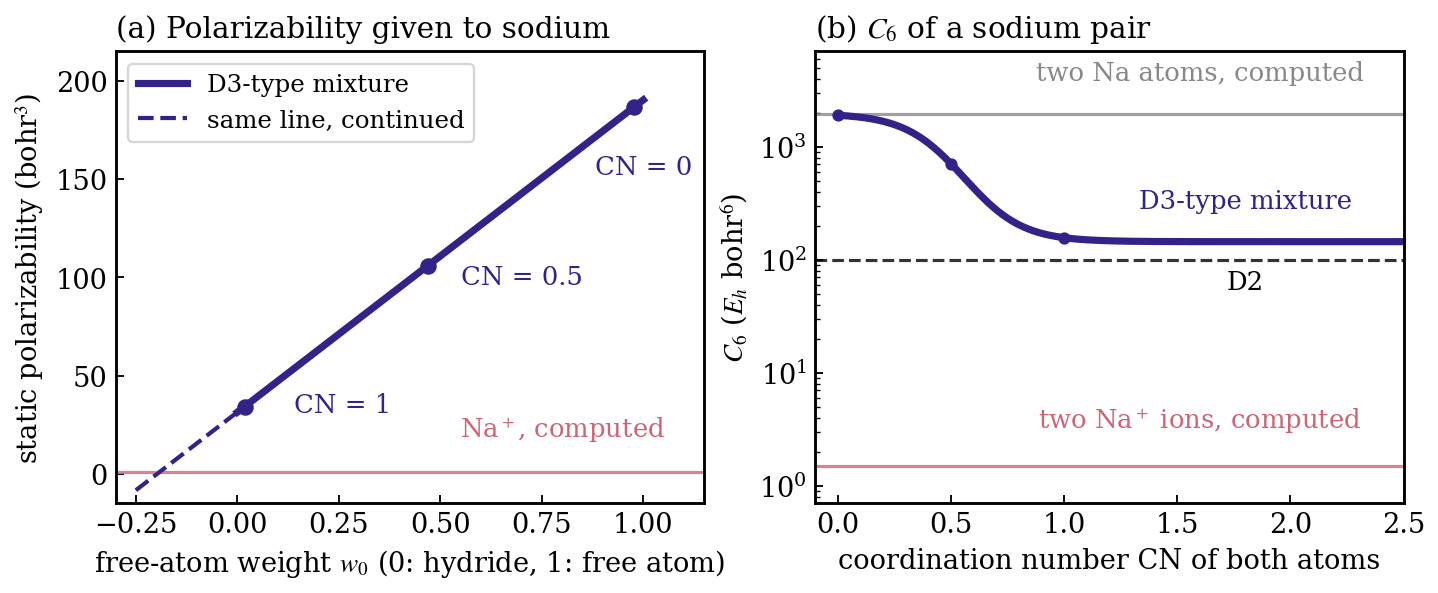

> Can I pick a coordination number (CN) that makes D3 right for Na⁺? If not, how large is the error?

Panel (a) gives the decision, panel (b) the number.

**1. Find the hydride end.** D3 blends two references, free Na and Na in NaH. At $w_0=0$ only the hydride is left, yet the solid line still sits near 30 bohr³. Most of that is the response of the bond's electron pair, which lies mainly near hydrogen but is booked to sodium.

**2. Ask the line for Na⁺.** Follow the dashes to the red line and read $w_0$ there. A blending weight must lie between 0 and 1. Does yours? That settles every CN, however steep the switching.

**3. Turn it into an error.** At fixed distance, undamped dispersion energy is proportional to $C_6$. In (b), the blue plateau is at about 150 and two Na⁺ ions at about 1.5: a factor of 100 at best. Sodium's error counts twice there; against a hydrogen atom it counts once, and the plateau gives roughly 12. Past CN ≈ 1.5, extra neighbours buy nothing.

**4. Check D2.** Its fixed value lies below the plateau, but nearly two decades above the ions.

So give the cation its own coefficient, or use a charge-dependent scheme. The references were rebuilt here; published D3 coefficients differ.